# Strain that cancels the polarisation charge at a nitride interface

## General statement

An AlInGaN barrier L lies coherently on a relaxed InGaN well S, which acts as its substrate. Both are wurtzite, with $z$ along the polar $c$ axis, pointing from S into L. The relaxed lattice constants fix the barrier's in-plane strain:

$$\eta=\eta_{xx}=\eta_{yy}=\frac{a_S-a_L}{a_L}.$$

The polarisation $P$ is the dipole per strained volume at zero macroscopic field, measured from one reference structure for both layers. Its unstrained value is $P^{sp}$. We define $e_{31}=\partial P/\partial\eta_{xx}$ (the *improper* constant) and $e_{33}=\partial P/\partial\eta_{zz}$ at zero strain.

Linear elasticity and a stress-free top surface give $2C_{13}\eta+C_{33}\eta_{zz}=0$. To linear order, the bound sheet charge $\sigma=P_S-P_L$ is therefore

$$\sigma=P_S^{sp}-P_L^{sp}-2\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right)\eta,$$

with the elastic and piezoelectric constants of L. For a nonzero bracket it vanishes at

$$\eta_{\rm lin}=\frac{P_S^{sp}-P_L^{sp}}{2\,(e_{31}-e_{33}C_{13}/C_{33})}.\tag{1}$$

## A two-site model

Each atomic bilayer holds one point anion $-q$ and one alloy-averaged cation $+q$ per cell area $A=\sqrt3a^2/2$, with the same $q$ in both materials. Bilayers repeat with period $d$, and the cation sits a height $wd$ above the anion. With $w=0$ as the reference,

$$P=\frac{q\,wd}{Ad}=\frac{qw}{A}.$$

The relaxed crystals have $w_S,A_S$ and $w_L,A_L$. Let strain shift the barrier's ions linearly, with coefficients $g_1$ and $g_3$:

$$w=w_L+g_1(\eta_{xx}+\eta_{yy})+g_3\eta_{zz},\qquad A=A_L(1+\eta_{xx})(1+\eta_{yy}).$$

Evaluating $P$ and its derivatives at zero strain gives

$$P_L^{sp}=\frac{qw_L}{A_L},\qquad e_{31}=\frac{q(g_1-w_L)}{A_L},\qquad e_{33}=\frac{qg_3}{A_L}.$$

The free surface makes $w=w_L+2k\eta$, with $k=g_1-g_3C_{13}/C_{33}$. Coherence makes the strained cell area equal to $A_S$, so, without any expansion,

$$\sigma=\frac{q}{A_S}\,(w_S-w_L-2k\eta).$$

For $k\ne0$ the charge vanishes at

$$\eta_*=\frac{w_S-w_L}{2k}.\tag{2}$$

At this strain the cation has the same fractional height on both sides of the interface.

## Comparison

For the matched pair, $A_S=A_L(1+\eta_*)^2$ and $w_S=w_L+2k\eta_*$. Inserting the model's constants into (1) gives, for $k\ne w_L$,

$$\eta_{\rm lin}=\frac{\eta_*}{(1+\eta_*)^2}\left[1+\frac{w_L\eta_*}{2(w_L-k)}\right].$$

Equations (1) and (2) thus agree to first order in strain.

## Numbers

All parameters are assumed, so the results belong to the model:

- Ions: $q$ = 3 elementary charges.
- Well: $a_S$ = 0.32 nm, $w_S$ = 0.25.
- Barrier: $w_L$ = 0.248, $g_1$ = −0.1, $g_3$ = 0.2, $C_{13}$ = 100 GPa, $C_{33}$ = 400 GPa.

A lattice-matched barrier with these parameters carries a positive interface charge of 6.77 × 10¹² elementary charges per cm². Cancelling it takes compression, with $a_L$ = 0.3221 nm. For that barrier:

| Quantity | Value |
|---|---|
| $P_S^{sp}$ | 1.355 C/m² |
| $P_L^{sp}$ | 1.326 C/m² |
| $e_{31}$ | −1.86 C/m² |
| $e_{33}$ | 1.07 C/m² |
| $\eta_*$ from (2) | −0.667 % |
| $\eta_{\rm lin}$ from (1) | −0.674 % |

The linear formula overestimates the strain's magnitude by 1.1 % of its value.

The convention for $e_{31}$ matters. The *proper* constant, $qg_1/A_L=e_{31}+P_L^{sp}$, counts the ion shift and omits the change of area. Inserting it into (1) would give −1.79 %, so subtract $P_L^{sp}$ from a proper constant first.

The much steeper curve shows the cost of using the proper constant in (1): it overestimates the strain's magnitude on both sides of $w_L=w_S$, by a factor of 2.7 for the barrier of the table. The cancelling strain is plotted against $w_L$ at fixed $w_S$ = 0.25 and $k$ = −0.15, with $a_L$ matched at each point. With the improper constant, $\eta_{\rm lin}$ is tangent to the exact $\eta_*$ at zero strain and stays close to it over the whole range.

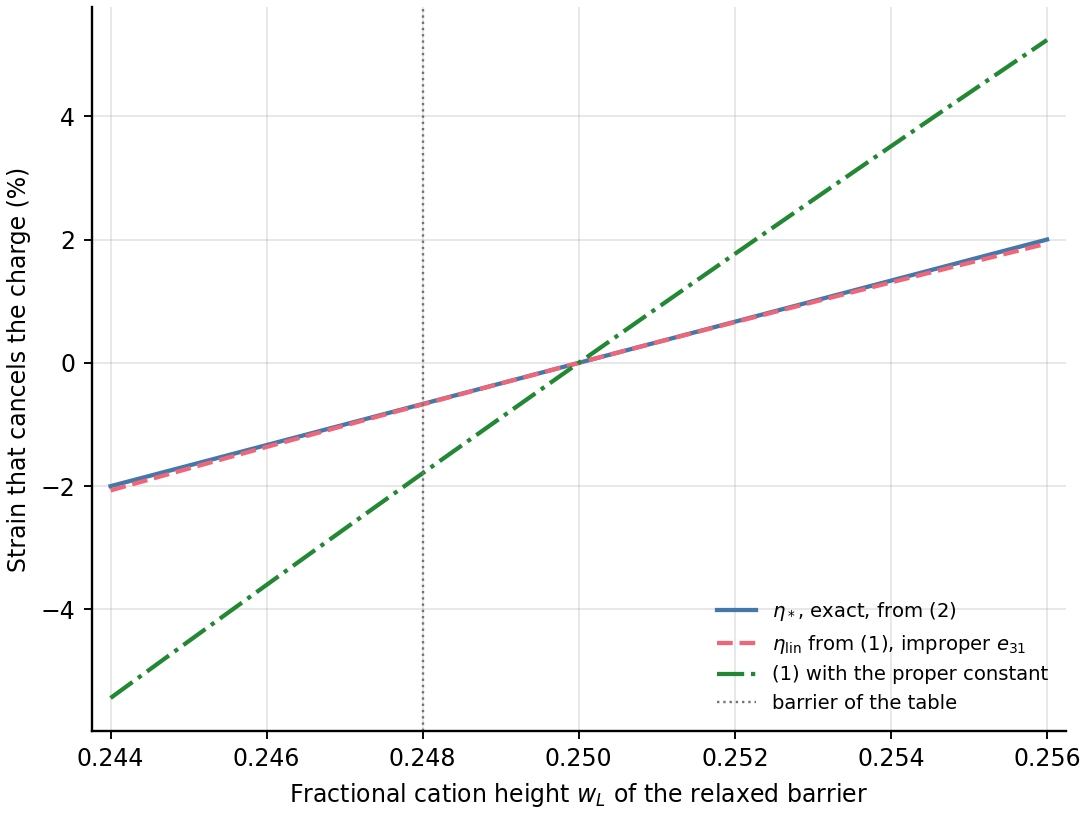

Since coherence sets the strain, matching means choosing a barrier composition with $(a_S-a_L)/a_L=\eta_*$. This is one equation for the two independent alloy fractions of AlInGaN.